\section*{Question}

\textbf{What moves the sticking-to-loss ratio of silyl radicals away from one half?}

I am modelling the plasma deposition of amorphous silicon from silyl radicals, SiH$_3$, at a substrate temperature of 250\,$^\circ$C, which I take to be below the onset of thermal H$_2$ release. A radical that hits a hydrogen-passivated site removes the hydrogen atom with probability $a$ and leaves as SiH$_4$, so that a dangling bond remains. A radical that hits a dangling bond chemisorbs with probability $c$. Nothing else creates or destroys dangling bonds. I want to compare the sticking probability $s$, the fraction of incident radicals that join the film, with the loss probability $\beta$, the fraction that react in either way.

My guess is that a larger $c$ raises the share $s/\beta$ and a larger $a$ lowers it. Is that right? What are the sign and size of the change in dangling-bond coverage, growth rate and $s/\beta$ if I
\begin{enumerate}
\item double the radical flux,
\item double $a$,
\item double $c$,
\item cool the substrate to 200\,$^\circ$C,
\item double $a$ suddenly and look before the surface has settled,
\item add a flux of atomic hydrogen,
\item let thermal hydrogen release open sites as well?
\end{enumerate}
Each change starts from the same reference state. Can each effect be predicted by an argument before it is calculated?

\section*{Answer}

In the steady state of your model $s/\beta=1/2$ for any nonzero $a$ and $c$. Changes 1 to 4 therefore leave the ratio where it is, although each alters the growth rate. Change 5 lowers it for a while, change 6 can move it either way, and change 7 raises it. Your guess holds at fixed coverage, but the coverage adjusts until it has cancelled the effect on the ratio.

\subsection*{Premises and the half-sticking rule}

The surface has a fixed number $N_s$ of sites per unit area. A fraction $\theta$ of them carry a dangling bond and the rest are passivated. Radicals arrive with flux $\Gamma$, spread evenly over the sites, and successive impacts are independent. The incident flux is held at its set value however many radicals the surface consumes. The probabilities $a$ and $c$ lie in $(0,1]$ and depend on neither $\theta$ nor $\Gamma$. A radical that does not react returns to the gas, and SiH$_4$ does not react further.

A chemisorbed SiH$_3$ group counts as one passivated site in place of the dangling bond it covers. Any later rearrangement of its hydrogen, as the layer is buried, is taken to leave $N_s$ and $\theta$ unchanged. The film contains $n$ silicon atoms per unit volume, and no silicon is etched from it.

Write $\gamma$ for the fraction of incident radicals that abstract hydrogen, $f$ for the ratio in question and $G$ for the growth rate. Then
\begin{equation}\label{defs}
s=c\theta,\qquad \gamma=a(1-\theta),\qquad \beta=s+\gamma,\qquad f=\frac{s}{\beta},\qquad G=\frac{\Gamma s}{n}.
\end{equation}
Each abstraction makes one dangling bond and each chemisorption removes one, so
\begin{equation}\label{balance}
N_s\frac{d\theta}{dt}=\Gamma(\gamma-s)=\Gamma\,[\,a-(a+c)\theta\,].
\end{equation}
For constant $a$, $c$ and $\Gamma$ this linear equation relaxes exponentially, with time constant
\begin{equation}\label{tau}
\tau=\frac{N_s}{\Gamma(a+c)},
\end{equation}
to the steady state
\begin{equation}\label{rule}
\theta=\frac{a}{a+c},\qquad s=\gamma=\frac{ac}{a+c},\qquad \beta=2s,\qquad f=\frac12 .
\end{equation}

For predictions it helps to follow a single site. It alternates between the passivated and the bare state, and one full cycle consumes two radicals and deposits one silicon atom. That count gives $f=1/2$ without reference to $a$ or $c$. The two probabilities set the length of the cycle. A passivated site waits on average $\sum_{j\ge1}j\,a(1-a)^{j-1}=1/a$ impacts to be opened, and a bare site waits $1/c$ impacts to be filled. One atom is deposited per cycle, so
\begin{equation}\label{cycle}
\frac1s=\frac1a+\frac1c ,\qquad \theta=\frac{1/c}{1/a+1/c}.
\end{equation}
The coverage is thus the share of the cycle spent waiting for chemisorption.

\subsection*{Reference state and response formulas}

Take a model surface with the assumed values $a_0=0.05$, $c_0=0.4$, $\Gamma=100\ \mathrm{nm^{-2}\,s^{-1}}$, $N_s=10\ \mathrm{nm^{-2}}$ and $n=50\ \mathrm{nm^{-3}}$. All numerical results below belong to this model, and the subscript 0 marks its reference state. A site waits 20 impacts to be opened and 2.50 to be filled. Equations \eqref{defs}, \eqref{tau} and \eqref{rule} give $\theta_0=0.111$, $s_0=0.0444$, $\beta_0=0.0889$, $G_0=0.0889$ nm/s and $\tau_0=0.222$ s.

If the probabilities become $a=\lambda a_0$ and $c=\mu c_0$, substitution in \eqref{rule} gives
\begin{equation}\label{scale}
\frac{\theta}{\theta_0}=\frac{\lambda}{\lambda\theta_0+\mu(1-\theta_0)},\qquad
\frac{s}{s_0}=\frac{\beta}{\beta_0}=\frac{\lambda\mu}{\lambda\theta_0+\mu(1-\theta_0)} .
\end{equation}
For small changes, differentiation of $\ln s=\ln a+\ln c-\ln(a+c)$ gives the sensitivities
\begin{equation}\label{sens}
\frac{\partial\ln s}{\partial\ln a}=1-\theta,\qquad \frac{\partial\ln s}{\partial\ln c}=\theta .
\end{equation}
Each step controls the growth rate in proportion to the share of the cycle that it occupies.

\subsection*{1. Doubling the flux}

\emph{Reasoning.} Both steps are driven by the same radicals. Twice the flux runs the same cycle twice as fast, with the same number of impacts in each wait. The coverage and all probabilities per impact should stay fixed, the growth rate should double, and the relaxation time should halve.

\emph{Calculation.} The flux is absent from \eqref{rule}, so $\theta$, $s$, $\beta$ and $f$ are unchanged. From \eqref{defs} and \eqref{tau}, $G=0.178$ nm/s and $\tau=0.111$ s. The thickness grown in one relaxation time,
\begin{equation}
G\tau=\frac{N_s}{n}\,\theta(1-\theta),
\end{equation}
is 0.0198 nm at either flux. Since $\theta(1-\theta)\le1/4$, it is at most a quarter of the thickness $N_s/n$ that one atom per site adds.

\subsection*{2. Doubling the abstraction probability}

\emph{Reasoning.} Abstraction deposits nothing itself, but it supplies the sites on which deposition occurs. Doubling $a$ halves the longer of the two waits, so the growth rate rises. The other wait is unchanged, so the rise is less than a factor of two. Bare sites take up a larger share of the shortened cycle, and $\theta$ rises too. Holding the sensitivity \eqref{sens} at its reference value predicts a growth factor of $2^{1-\theta_0}=1.85$.

\emph{Calculation.} With $\lambda=2$ and $\mu=1$, equation \eqref{scale} gives
\begin{equation}\label{doublea}
\frac{\theta}{\theta_0}=\frac{s}{s_0}=\frac{G}{G_0}=\frac{2}{1+\theta_0}=1.80.
\end{equation}
The estimate was high because the sensitivity $1-\theta$ falls as the coverage climbs to 0.200. The sticking probability is now 0.0800 and the loss probability 0.160. Every additional abstraction is followed by an additional chemisorption, so $f$ remains $1/2$.

\subsection*{3. Doubling the chemisorption probability}

\emph{Reasoning.} This halves the shorter wait, so the growth rate rises by less than in change 2. Dangling bonds survive half as many impacts, and their coverage falls by a little less than half. In the product $s=c\theta$ the doubling of $c$ is therefore mostly offset. The sensitivity predicts a growth factor of $2^{\theta_0}=1.08$.

\emph{Calculation.} With $\lambda=1$ and $\mu=2$,
\begin{equation}
\frac{\theta}{\theta_0}=\frac{1}{2-\theta_0}=0.529,\qquad
\frac{G}{G_0}=\frac{2}{2-\theta_0}=1.06.
\end{equation}
The gain is 5.9\,\%, against 80\,\% for doubling $a$. The number of passivated sites has risen by the same factor as $s$, so $\gamma$ keeps pace and $f$ is again $1/2$. Even $c=1$ would give $s=a_0/(1+a_0)$, a gain of 7.1\,\%, because sites cannot be filled faster than they are opened.

\subsection*{4. Cooling the substrate}

Assume Arrhenius laws for both probabilities, with assumed activation energies $E_a=0.2$ eV for abstraction and $E_c=0.05$ eV for chemisorption, and keep $\Gamma$, $N_s$ and $n$ fixed. With absolute temperatures $T_0$ before and $T$ after the change, and Boltzmann's constant $k_B$,
\begin{equation}
\lambda=e^{-E_a x},\qquad \mu=e^{-E_c x},\qquad x=\frac{1}{k_BT}-\frac{1}{k_BT_0}.
\end{equation}

\emph{Reasoning.} Cooling makes $x$ positive and lengthens both waits, so growth slows. The wait for abstraction lengthens by the larger factor, so a site spends more of its cycle passivated and $\theta$ falls. By \eqref{sens}, the apparent activation energy of growth is the mean of the two energies, weighted by their shares of the cycle:
\begin{equation}
E_{\rm app}=-\frac{d\ln s}{dx}=(1-\theta)E_a+\theta E_c .
\end{equation}
In the reference state this is 0.183 eV. At 200\,$^\circ$C we have $x=2.34\ \mathrm{eV^{-1}}$, so the predicted growth factor is $e^{-E_{\rm app}x}=0.651$.

\emph{Calculation.} The probabilities are multiplied by $\lambda=0.626$ and $\mu=0.889$. Equation \eqref{scale} gives $\theta=0.0808$ and $G/G_0=0.647$. The result lies below the estimate because $d\theta/dx=-\theta(1-\theta)(E_a-E_c)$, and hence
\begin{equation}
\frac{d^2\ln s}{dx^2}=-\theta(1-\theta)(E_a-E_c)^2<0 :
\end{equation}
the Arrhenius curve of $s$ lies below its tangent. Since $\beta=2s$ at each temperature, sticking and loss have the same apparent activation energy, and their ratio has none.

\subsection*{What it takes to move the ratio}

Changes 1 to 4 kept the two conditions behind the rule: the coverage is steady, and silyl radicals do all the opening and filling. To relax them, let $S$ be the net rate per unit area at which other processes create dangling bonds, without consuming SiH$_3$ or moving silicon. The balance becomes
\begin{equation}\label{general}
N_s\frac{d\theta}{dt}=\Gamma(\gamma-s)+S .
\end{equation}
By definition $f-1/2=(s-\gamma)/(2\beta)$, so
\begin{equation}\label{shift}
f-\frac12=\frac{S-N_s\,d\theta/dt}{2\Gamma\beta}.
\end{equation}
A rising coverage pushes $f$ down, because radicals have been spent on opening sites that are not yet filled. A net outside source of dangling bonds pushes $f$ up, because some radicals stick on sites that no radical had to open.

\subsection*{5. Doubling the abstraction probability suddenly}

\emph{Reasoning.} The coverage cannot jump, since its rate of change is finite. Just after the step, $s=c_0\theta_0$ and the growth rate still have their old values, while $\gamma$ has doubled. There are two abstractions for each chemisorption, so $f$ drops to $1/3$. It then returns to $1/2$ from below as dangling bonds accumulate. A sudden doubling of $c$ would by the same argument start at $f=2/3$, so your guess describes the first instant.

\emph{Calculation.} Let the step occur at $t=0$, and let $\theta'$ be the final coverage found in change 2. The solution of \eqref{balance} is
\begin{equation}
\theta(t)=\theta'-(\theta'-\theta_0)\,e^{-t/\tau'},\qquad \tau'=\frac{N_s}{\Gamma(2a_0+c_0)}=0.200\ \mathrm{s}.
\end{equation}
At $t=\tau'$ the coverage is 0.167, the growth rate is 1.51 times $G_0$, and $f=0.446$.

The figure compares $f$ after a sudden doubling of $a$ with $f$ after a sudden doubling of $c$, each starting from the reference state at the fixed flux $\Gamma=100\ \mathrm{nm^{-2}\,s^{-1}}$. The ratio jumps to $1/3$ or $2/3$, in the directions you guessed, and then returns to $1/2$ as the coverage adjusts. The return is faster when $c$ is doubled, since \eqref{tau} then gives a time constant of 0.118 s, against $\tau'=0.200$ s.

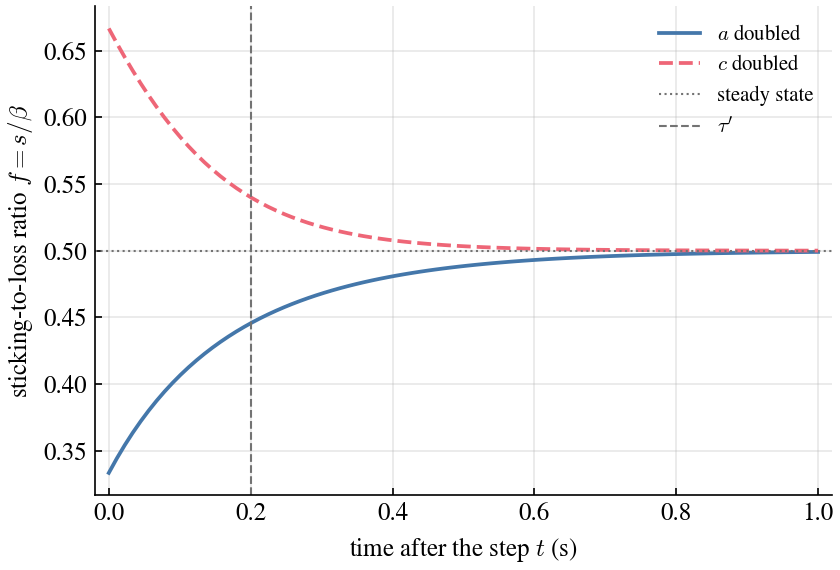

Now count from the moment of the step the radicals deposited, $N_{\rm dep}$, and the radicals lost, $N_{\rm loss}$, both per unit area. Integrating \eqref{balance} shows that abstractions exceed chemisorptions by $N_s[\theta(t)-\theta_0]$, so
\begin{equation}
\frac{N_{\rm dep}}{N_{\rm loss}}=\frac{N_{\rm dep}}{2N_{\rm dep}+N_s[\theta(t)-\theta_0]} .
\end{equation}
The excess saturates at 0.889 radicals per nm$^2$, while $N_{\rm dep}$ keeps growing. A film of thickness $d=10$ nm has $N_{\rm dep}=nd$ and takes 313 relaxation times to grow, so we may put $\theta(t)=\theta'$. Its accumulated ratio is 0.49956.

\subsection*{6. Adding atomic hydrogen}

Let hydrogen atoms arrive with flux $r\Gamma$. An atom opens a passivated site with probability $p$, leaving as H$_2$, and passivates a dangling bond with probability $q$. The atoms are assumed not to etch, and $s$, $\gamma$ and $\beta$ still refer to SiH$_3$. The extra source is
\begin{equation}
S=r\Gamma\,[\,p(1-\theta)-q\theta\,].
\end{equation}
Assume $r=0.5$ and $q=0.8$, and compare two assumed opening probabilities, $p=0.2$ and $p=0.05$.

\emph{Reasoning.} Acting alone, hydrogen would bring the coverage to $p/(p+q)$. Acting together with silyl, it pulls the coverage from $\theta_0$ towards that value. If $p/q>a_0/c_0$, the coverage rises, $s$ rises with it and $\gamma$ falls, so $f$ exceeds $1/2$. If $p/q<a_0/c_0$, all these signs reverse. Here $a_0/c_0=0.125$, while $p/q$ is 0.250 in the first case and 0.0625 in the second.

For the size, note that hydrogen multiplies the opening rate of a passivated site by $1+rp/a_0$ and the closing rate of a bare site by $1+rq/c_0$. The steady odds $\theta/(1-\theta)$ change by the quotient of these factors, and so does $s/\gamma$, which started at one:
\begin{equation}\label{odds}
\frac{s}{\gamma}=\frac{1+rp/a_0}{1+rq/c_0}.
\end{equation}
The prediction is 1.50 chemisorptions per silyl abstraction in the first case and 0.750 in the second.

\emph{Calculation.} The steady state of \eqref{general} is
\begin{equation}\label{thetaH}
\theta=\frac{a_0+rp}{a_0+c_0+r(p+q)},
\end{equation}
and inserting it in \eqref{defs} gives
\begin{equation}\label{fH}
f-\frac12=\frac{r\,(c_0p-a_0q)}{2\,[\,2a_0c_0+r(c_0p+a_0q)\,]} .
\end{equation}
For $p=0.2$ the coverage is 0.158, the growth rate is multiplied by 1.42, and $f=0.600$. For $p=0.05$ the coverage is 0.0857, the growth rate is multiplied by 0.771, and $f=0.429$. Both values of $f$ agree with \eqref{odds}. As $r\to\infty$, hydrogen alone fixes the coverage and $f$ tends to $c_0p/(c_0p+a_0q)$, which is 0.667 in the first case.

At $p=qa_0/c_0=0.10$ the shift vanishes for every $r$, because hydrogen then opens and closes equally many sites at the coverage $\theta_0$. A ratio of one half therefore does not prove that other reactions are absent.

Hydrogen also alters the answer to change 1. Doubling the silyl flux at fixed hydrogen flux halves $r$ and moves the coverage back towards $\theta_0$. By \eqref{thetaH}, the growth rate is then multiplied by 1.81 in the first case and by 2.20 in the second, instead of by two.

\subsection*{7. Allowing thermal hydrogen release}

Describe the release by an assumed first-order law, in which each passivated site opens at an assumed rate $k=0.1\ \mathrm{s^{-1}}$. Keep $a_0$ and $c_0$ fixed, so that the new channel is the single change. Then $S=kN_s(1-\theta)$.

\emph{Reasoning.} This source is positive, so \eqref{shift} requires $f>1/2$ in the steady state. Its size is set by comparing $k$ with the rate at which silyl opens a passivated site, $a_0\Gamma/N_s=0.50\ \mathrm{s^{-1}}$. Call the quotient
\begin{equation}
\varepsilon=\frac{kN_s}{a_0\Gamma}=0.20.
\end{equation}
For each site opened by a radical, $\varepsilon$ further sites open without one, and all of them are filled by silyl. Thus $s/\gamma=1+\varepsilon$. To first order in $\varepsilon$, $f$ rises by $\varepsilon/4=0.050$, and by \eqref{sens} the growth rate rises by the fraction $(1-\theta_0)\varepsilon$, or 17.8\,\%.

\emph{Calculation.} In the balance \eqref{general} the release acts as if $a_0$ were multiplied by $1+\varepsilon$, while the silyl loss by abstraction remains $\gamma=a_0(1-\theta)$. Hence
\begin{equation}
\frac{\theta}{\theta_0}=\frac{G}{G_0}=\frac{1+\varepsilon}{1+\varepsilon\theta_0},\qquad f=\frac{1+\varepsilon}{2+\varepsilon}.
\end{equation}
The growth rate rises by 17.4\,\% and $f=0.545$. Since $\varepsilon\propto1/\Gamma$, doubling the flux now brings $f$ back to 0.524. Raising $a$ by the factor $1+\varepsilon$ would give the same coverage and growth rate with $f=1/2$, so the ratio distinguishes these two ways of opening sites faster.

\subsection*{The steady states side by side}

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\theta$ & $\beta$ & $s/\beta$ & $G/G_0$ \\
\hline
Reference & 0.111 & 0.0889 & $1/2$ & 1 \\
Flux doubled & 0.111 & 0.0889 & $1/2$ & 2 \\
$a$ doubled & 0.200 & 0.160 & $1/2$ & 1.80 \\
$c$ doubled & 0.0588 & 0.0941 & $1/2$ & 1.06 \\
Cooled to 200\,$^\circ$C & 0.0808 & 0.0575 & $1/2$ & 0.647 \\
Hydrogen, $p=0.2$ & 0.158 & 0.105 & 0.600 & 1.42 \\
Hydrogen, $p=0.05$ & 0.0857 & 0.0800 & 0.429 & 0.771 \\
Thermal release & 0.130 & 0.0957 & 0.545 & 1.17 \\
\hline
\end{tabular}
\end{center}

In the first five rows the growth rate follows from the loss probability as $G=\Gamma\beta/(2n)$, with no need to know $a$ and $c$ separately. In the last three rows that formula returns $1/(2f)$ times the model's actual growth rate, a factor of 0.833, 1.17 and 0.917 respectively. It underestimates growth when the added process is a net source of dangling bonds and overestimates it when the process is a net sink.